## Question: how does mobile charge change the swing of a long double-gate transistor?

I have an undoped, symmetric double-gate transistor with a long channel. The silicon body is 30 nm thick, each gate oxide is 1 nm thick, and the body holds 5 × 10¹⁰ electrons per cm² in total. At vanishing charge I get a swing of $\ln(10)\,kT/q$. What is the first correction in the mobile charge $Q$?

I expect the body to act like a capacitance in series with the two oxides. A uniform charge gives a potential drop $Qt/(8\varepsilon)$ between surface and centre, which suggests $8\varepsilon/t$. Yet I have been told that the right value is $12\varepsilon/t$. Where does the 12 come from?

## Answer

The value $12\varepsilon/t$ is right. For small drain bias,

$$
S=\ln(10)\,\frac{kT}{q}\left[1+\frac{qQ}{kT}\left(\frac{1}{2C_{ox}}+\frac{t}{12\,\varepsilon}\right)+O(Q^2)\right].
$$

The 12 appears because the swing depends on the drop from the surface to the *average* potential of the body, and your 8 belongs to the drop from the surface to the centre. I first solve the electrostatics in closed form and expand, then recover the 12 from the average.

### Premises and conventions

- $q>0$ is the elementary charge and $\phi_T=kT/q$. $Q>0$ is the magnitude of the electron charge per unit area of the body, both halves together. $C_{ox}$ is the oxide capacitance per unit area of **one** gate.
- The body fills $-t/2<x<t/2$ and has permittivity $\varepsilon$. The channel is long, so the potential $\psi$ obeys the one-dimensional Poisson equation across the body.
- Dopants, holes and traps are left out. Electrons follow Boltzmann statistics with a reference density $N$ that is uniform in $x$, which leaves out quantum confinement:
$$n(x)=N\,e^{(\psi(x)-V)/\phi_T}.$$
- The electron quasi-Fermi potential $V$ is constant across the body. Along the channel it runs from 0 at the source to $V_D$ at the drain.
- Both gates are alike and carry the same voltage $V_G$. The oxides and interfaces hold no charge, and the flat-band voltage $V_{FB}$ is constant.
- The mobility $\mu$ is constant. With channel width $W$ and length $L$, the drain current is
$$I=\mu\frac{W}{L}\int_0^{V_D}Q(V)\,dV.$$

The swing is $S=dV_G/d\log_{10}I$. For $V_D\to0$ the current becomes $\mu(W/L)\,Q\,V_D$, with $Q$ taken at the source. At fixed small $V_D$, $I$ is then proportional to $Q$, and

$$
S=\ln(10)\,\frac{dV_G}{d\ln Q}.
$$

So we need $V_G$ as a function of $Q$.

### Step 1: solve the Poisson equation

The charge density is $-qn$, hence

$$
\psi''=\frac{q}{\varepsilon}\,n=\frac{qN}{\varepsilon}\,e^{(\psi-V)/\phi_T}.
$$

Symmetry requires $\psi'(0)=0$. Call the central potential $\psi_0$ and the central density $n_0=N e^{(\psi_0-V)/\phi_T}$. Try

$$
\psi(x)=\psi_0-2\phi_T\ln\cos\frac{2\beta x}{t},\qquad 0<\beta<\frac{\pi}{2}.
$$

Two derivatives give

$$
\psi'=\frac{4\beta\phi_T}{t}\tan\frac{2\beta x}{t},\qquad
\psi''=\frac{8\beta^2\phi_T}{t^2}\,\frac{1}{\cos^2(2\beta x/t)}.
$$

The density belonging to this potential is $n=n_0/\cos^2(2\beta x/t)$. Both sides of the Poisson equation therefore have the same shape in $x$, and they agree if

$$
n_0=\frac{8\,\varepsilon\,\phi_T\,\beta^2}{q\,t^2}.
$$

The trial function also has $\psi(0)=\psi_0$ and $\psi'(0)=0$. These two values fix the solution of a second-order equation with a smooth right-hand side, so this is the solution sought.

### Step 2: relate the charge to $\beta$

Integrating $\varepsilon\psi''=qn$ across the body gives $Q=2\varepsilon\,\psi'(t/2)$. With $\psi'$ from step 1,

$$
Q=\frac{8\varepsilon\phi_T}{t}\,\beta\tan\beta .
$$

It is convenient to define the dimensionless charge

$$
u=\frac{Qt}{8\varepsilon\phi_T}=\beta\tan\beta .
$$

The derivative $\tan\beta+\beta/\cos^2\beta$ is positive on the interval, and $\beta\tan\beta$ runs from 0 to infinity there. Each charge thus belongs to one $\beta$.

### Step 3: write the surface potential in terms of the charge

At the surface, $\psi_s=\psi(t/2)=\psi_0-2\phi_T\ln\cos\beta$. The central potential follows from $n_0$ as $\psi_0-V=\phi_T\ln(n_0/N)$. Together,

$$
\psi_s-V=\phi_T\ln\!\left(\frac{8\varepsilon\phi_T}{qNt^2}\,\frac{\beta^2}{\cos^2\beta}\right).
$$

Now split the last fraction so that the charge appears:

$$
\frac{\beta^2}{\cos^2\beta}=\beta\tan\beta\cdot\frac{\beta}{\sin\beta\cos\beta}=u\,\frac{2\beta}{\sin2\beta}.
$$

Since $8\varepsilon\phi_T u/t=Q$, this becomes

$$
\psi_s-V=\phi_T\ln\frac{Q}{qNt}+\phi_T\ln\frac{2\beta}{\sin2\beta}.
$$

The first term is what a body with a flat potential would give. The second holds the whole effect of band bending inside the body.

### Step 4: add the oxides

Each gate faces half of the electron charge. Continuity of the electric displacement at an interface gives

$$
C_{ox}\,(V_G-V_{FB}-\psi_s)=\varepsilon\psi'(t/2)=\frac{Q}{2}.
$$

Therefore

$$
V_G-V_{FB}-V=\phi_T\ln\frac{Q}{qNt}+\phi_T\ln\frac{2\beta}{\sin2\beta}+\frac{Q}{2C_{ox}} .
$$

The oxide term is linear in $Q$ as it stands. The band-bending term is the one that needs an expansion.

### Step 5: expand for small charge

Let $b=\beta^2$. From $\tan\beta=\beta+\beta^3/3+O(\beta^5)$,

$$
u=b+\frac{b^2}{3}+O(b^3)\quad\Longrightarrow\quad b=u-\frac{u^2}{3}+O(u^3).
$$

The inversion is allowed because $u$ is an analytic function of $b$ near zero with slope 1. For the logarithm, put $z=2\beta$ and use $\sin z/z=1-z^2/6+z^4/120+O(z^6)$:

$$
\ln\frac{z}{\sin z}=\frac{z^2}{6}+\frac{z^4}{180}+O(z^6)
=\frac{2b}{3}+\frac{4b^2}{45}+O(b^3).
$$

Inserting $b(u)$ gives the coefficient of $u^2$ as $-\tfrac29+\tfrac4{45}=-\tfrac2{15}$, so

$$
\ln\frac{2\beta}{\sin2\beta}=\frac{2u}{3}-\frac{2u^2}{15}+O(u^3).
$$

The linear term, converted back to a voltage, is

$$
\phi_T\,\frac{2u}{3}=\frac{2}{3}\,\frac{Qt}{8\varepsilon}=\frac{Qt}{12\,\varepsilon}.
$$

### Step 6: differentiate

The series in $u$ is analytic, so it may be differentiated term by term. With $d/d\ln Q=u\,d/du$ for the body terms and $V=0$ at the source,

$$
\frac{dV_G}{d\ln Q}=\phi_T\left[1+\frac{2u}{3}-\frac{4u^2}{15}+O(u^3)\right]+\frac{Q}{2C_{ox}} .
$$

Multiplying by $\ln(10)$ and keeping the terms up to first order in $Q$ gives

$$
\boxed{S=\ln(10)\,\frac{kT}{q}\left[1+\frac{qQ}{kT}\left(\frac{1}{2C_{ox}}+\frac{t}{12\varepsilon}\right)+O(Q^2)\right]}
$$

The quadratic term comes from the body alone and is negative.

### Why 12 and not 8

Here is the same coefficient without the closed solution. Let $\delta(x)=\psi_s-\psi(x)$ be the drop from the surface to the point $x$. Integrating the Boltzmann density over the body gives

$$
Q=qNt\,e^{(\psi_s-V)/\phi_T}\left\langle e^{-\delta/\phi_T}\right\rangle ,
$$

where $\langle\dots\rangle$ is the plain average over the thickness. Hence

$$
\psi_s-V=\phi_T\ln\frac{Q}{qNt}-\phi_T\ln\left\langle e^{-\delta/\phi_T}\right\rangle .
$$

The field inside the body does not exceed its surface value $Q/(2\varepsilon)$, so $\delta\le Qt/(4\varepsilon)$, which is of order $Q$. The density is then uniform up to a relative change of order $Q$, and to first order $\psi''=Q/(\varepsilon t)$. Integrating twice,

$$
\delta(x)=\frac{Q}{2\varepsilon t}\left(\frac{t^2}{4}-x^2\right)+O(Q^2).
$$

At the centre this is your $Qt/(8\varepsilon)$. But the first-order term of $-\phi_T\ln\langle e^{-\delta/\phi_T}\rangle$ is $\langle\delta\rangle$, and since $\langle x^2\rangle=t^2/12$,

$$
\langle\delta\rangle=\frac{Q}{2\varepsilon t}\left(\frac{t^2}{4}-\frac{t^2}{12}\right)=\frac{Qt}{12\,\varepsilon}.
$$

Electrons throughout the body contribute to $Q$, so the drop is averaged over all of them.

### The series capacitance

Dividing $dV_G/d\ln Q$ by $Q$ gives the inverse gate capacitance per unit area:

$$
\frac{dV_G}{dQ}=\frac{1}{Q/\phi_T}+\frac{1}{2C_{ox}}+\frac{1}{12\varepsilon/t}+O(Q).
$$

These are three capacitances in series: $Q/\phi_T$ from the Boltzmann statistics, $2C_{ox}$ from the two oxides in parallel, and $12\varepsilon/t$ from the body. Counted per gate, the body contributes $6\varepsilon/t$. With oxide permittivity $\varepsilon_{ox}$, it has the same first-order effect as thickening each oxide by $\varepsilon_{ox}t/(6\varepsilon)$.

The constant value $12\varepsilon/t$ belongs to the small-charge expansion. Differentiating the surface potential of step 3 without expanding gives

$$
\frac{1}{\phi_T}\frac{d\psi_s}{d\ln Q}=G(\beta)=\frac{2\sin\beta\,(\cos\beta+\beta\sin\beta)}{\beta+\sin\beta\cos\beta}.
$$

This starts as $1+2u/3$ and tends to 2 for $\beta\to\pi/2$, where $Q\to\infty$. A fixed series capacitance would instead make it grow without bound.

### What changes at large drain bias

The boxed formula holds for $V_D\to0$. Step 4 has the form $V_G-V_{FB}-V=f(Q)$, so at fixed $V_G$ we have $dV=-f'(Q)\,dQ$. For large $V_D$ the charge at the drain tends to zero, and with $Q_S$ the charge at the source,

$$
I=\mu\frac{W}{L}\int_0^{Q_S}Q\,f'(Q)\,dQ .
$$

Then $dI/dV_G=\mu(W/L)\,Q_S$, because $dQ_S/dV_G=1/f'(Q_S)$. Let $1/C=1/(2C_{ox})+t/(12\varepsilon)$. Inserting $Qf'(Q)=\phi_T+Q/C+O(Q^2)$ yields

$$
\frac{dV_G}{d\ln I}=\frac{I}{\mu(W/L)\,Q_S}=\phi_T+\frac{Q_S}{2C}+O(Q_S^2).
$$

At the same source charge, the first-order correction is half of that at small drain bias.

### Your device in numbers

Take $T=$ 300 K and small drain bias. For silicon I use the static relative permittivity 11.7 (compiled value, Ioffe Institute, 300 K). The relative permittivity of the gate oxide is an assumed 3.9, so the results below are those of the model.

The thermal voltage is $\phi_T=$ 25.9 mV, and the swing without mobile charge is 59.5 mV per decade. The two first-order voltages are

- oxides: $Q/(2C_{ox})=$ 1.16 mV, a relative correction of 0.0449;
- body: $Qt/(12\varepsilon)=$ 1.93 mV, a relative correction of 0.0748.

The body term is the larger one. It equals the effect of adding 1.67 nm to each oxide. The first-order swing is

$$
S=\ln(10)\left(\phi_T+\frac{Q}{2C_{ox}}+\frac{Qt}{12\varepsilon}\right),
$$

which comes to **66.6 mV per decade**.

To check the truncation, solve $\beta\tan\beta=u$ for $u=$ 0.112. This gives $\beta=$ 0.329, and the unexpanded swing $\ln(10)\,[\phi_T G(\beta)+Q/(2C_{ox})]$ is 66.5 mV per decade. The first-order formula is higher by 0.19 mV per decade, while the quadratic term of step 6 predicts a difference of 0.20 mV per decade.

The electron number per area $Q/q$ is varied in the plot of the small-drain-bias swing, with the body held at 30 nm, each oxide at 1 nm and the temperature at 300 K. The unexpanded swing starts along the line for $12\varepsilon/t$ and bends below it as the charge grows. The line for $8\varepsilon/t$ is too steep from the start.

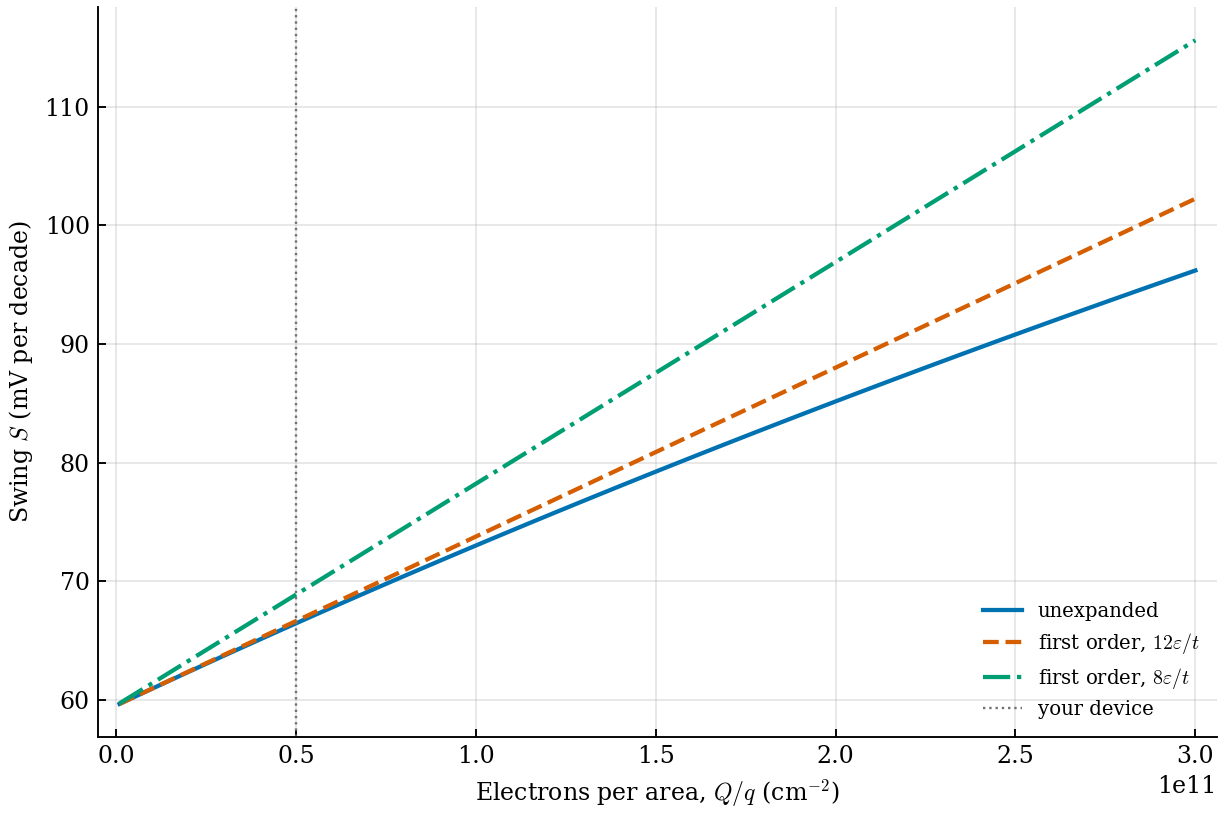

